# Stability of a ferroelectric wall with negative curvature at its centre

Nilufar and Mateus are discussing an uncharged 180° wall in a continuum Landau model, with energy density $f(P)+\tfrac g2P_x^2$ and $f=-\tfrac a2P^2+\tfrac b4P^4$. The wall at rest is $P=P_0\tanh(x/L)$, with $L=\sqrt{2g/a}$, and the curvature $f''(P)$ is negative in a strip of width $w$ at its centre. They test the wall with a small deviation $\eta\propto\cos(\pi x/D)$, centred on it and cut off at $|x|=D/2$. The gradient term charges for the deviation; negative curvature pays some of that back.

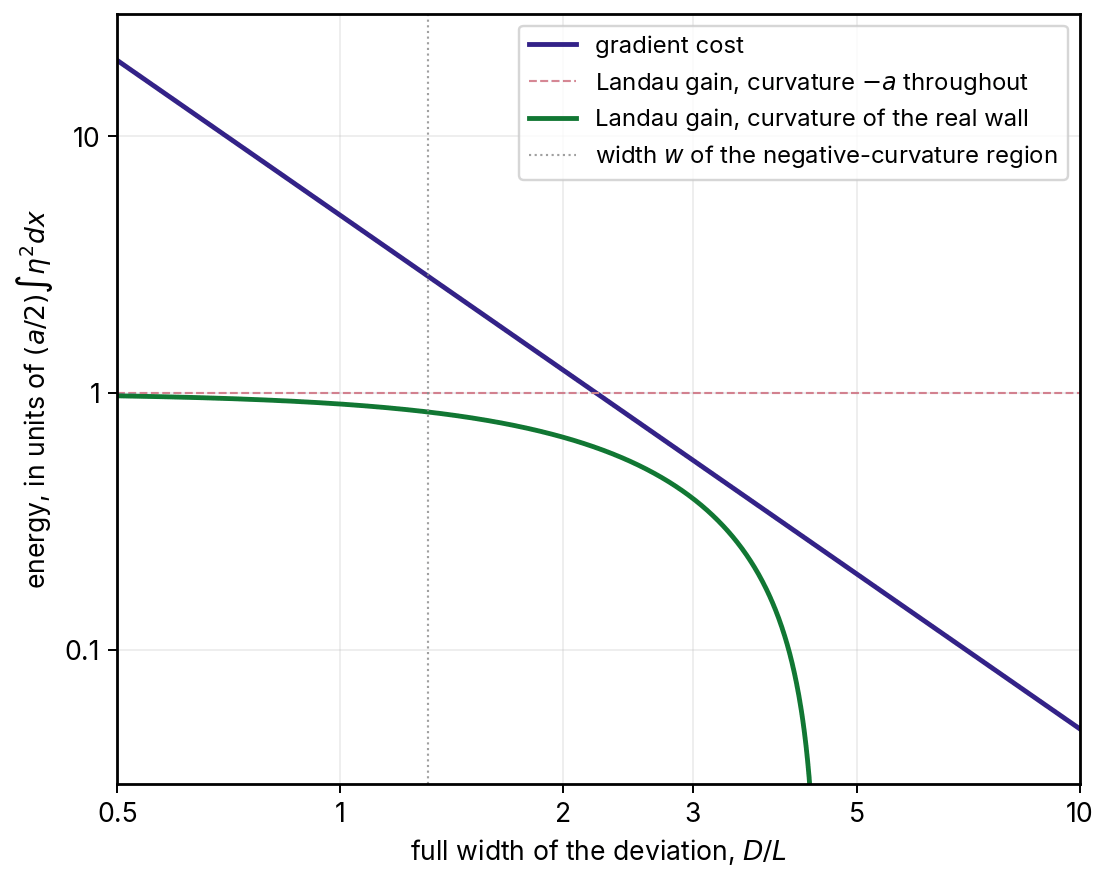

**Mateus:** To me the figure shows that the wall is safest against wide deviations. The dangerous ones just fill the strip, at the dotted line. Any wider and they enter material with positive curvature, which can only add energy.

**Nilufar:** I read it the other way: the wall is softer against deviations that spill out of the strip. Start with the blue line alone. What does widening do?

**Mateus:** It lowers the gradient cost as $D^{-2}$. Doubling the width leaves a quarter.

**Nilufar:** Now add the dashed line, a fictitious slab with curvature $-a$ everywhere. Its gain doesn't depend on width, so to the right of the crossing with blue the slab is unstable.

**Mateus:** And the dotted line is well to the left of that crossing. A deviation confined to the strip can't win, even if I credit it with the full $-a$.

**Nilufar:** Agreed, for confined deviations. But nothing obliges a deviation to stay inside. For the wider ones we need green, which averages the wall's actual curvature over $\eta^2$. Compare the gap between blue and green at the dotted line with the gap at $D=3L$.

**Mateus:** The axis is logarithmic, so the gap is a ratio. At the dotted line, cost exceeds gain more than threefold. At $3L$ I read about 0.55 against 0.39, a factor of 1.4. So the gap has closed a lot.

**Nilufar:** The net energy tells the same story. It falls from about 2 at the dotted line to about 0.16 at $3L$, in the units of the axis. Spilling out of the strip made the deviation much cheaper.

**Mateus:** Then I was wrong about the wide ones. The positive curvature does take away some gain, since green bends down, but the gradient relief is larger. And green is still on the plot at more than three times the strip's width. How can the average curvature stay negative that far out?

**Nilufar:** The weight is $\eta^2$, which is largest at the centre, where the curvature is most negative. The flanks have positive curvature but little amplitude. Only when $D$ grows further do they take over, and green plunges towards zero.

**Mateus:** So green turns down before blue can reach it. Is that the proof of stability?

**Nilufar:** Only for this family of shapes. A better shape could close the remaining gap, and one does: $\eta\propto P_x\propto\operatorname{sech}^2(x/L)$, a rigid shift of the wall. Work out its two energies in the same units.

**Mateus:** For the gradient I need

$$\frac ga\,\frac{\int\eta_x^2\,dx}{\int\eta^2\,dx}=\frac{L^2}{2}\cdot\frac{4}{5L^2}=\frac25 .$$

For the gain, $f''=a(3\tanh^2(x/L)-1)$, and the average of $\tanh^2(x/L)$ weighted with $\eta^2$ is $\tfrac15$. That gives $1-\tfrac35=\tfrac25$. They cancel exactly.

**Nilufar:** As they must, because moving the whole wall costs nothing in a continuum. Now find the height 0.4 on the plot.

**Mateus:** It runs through the narrow passage between green and blue. So the cosines come closest to balance when they most resemble a translation, and the leftover 0.16 is the price of the wrong shape, including the missing tails.

**Nilufar:** And no shape does better than the translation. $P_x$ has no node, so it is the lowest mode of the operator $-g\,d^2/dx^2+f''$, and its eigenvalue is zero. Every other deviation that depends only on $x$ has a positive energy.

**Mateus:** Then the strip of negative curvature isn't a suppressed instability. Its gain is what pays the gradient bill when the wall moves.

**Nilufar:** Yes, with the positive curvature in the tails already charged against it. Take that gain away, and sliding the wall would cost energy.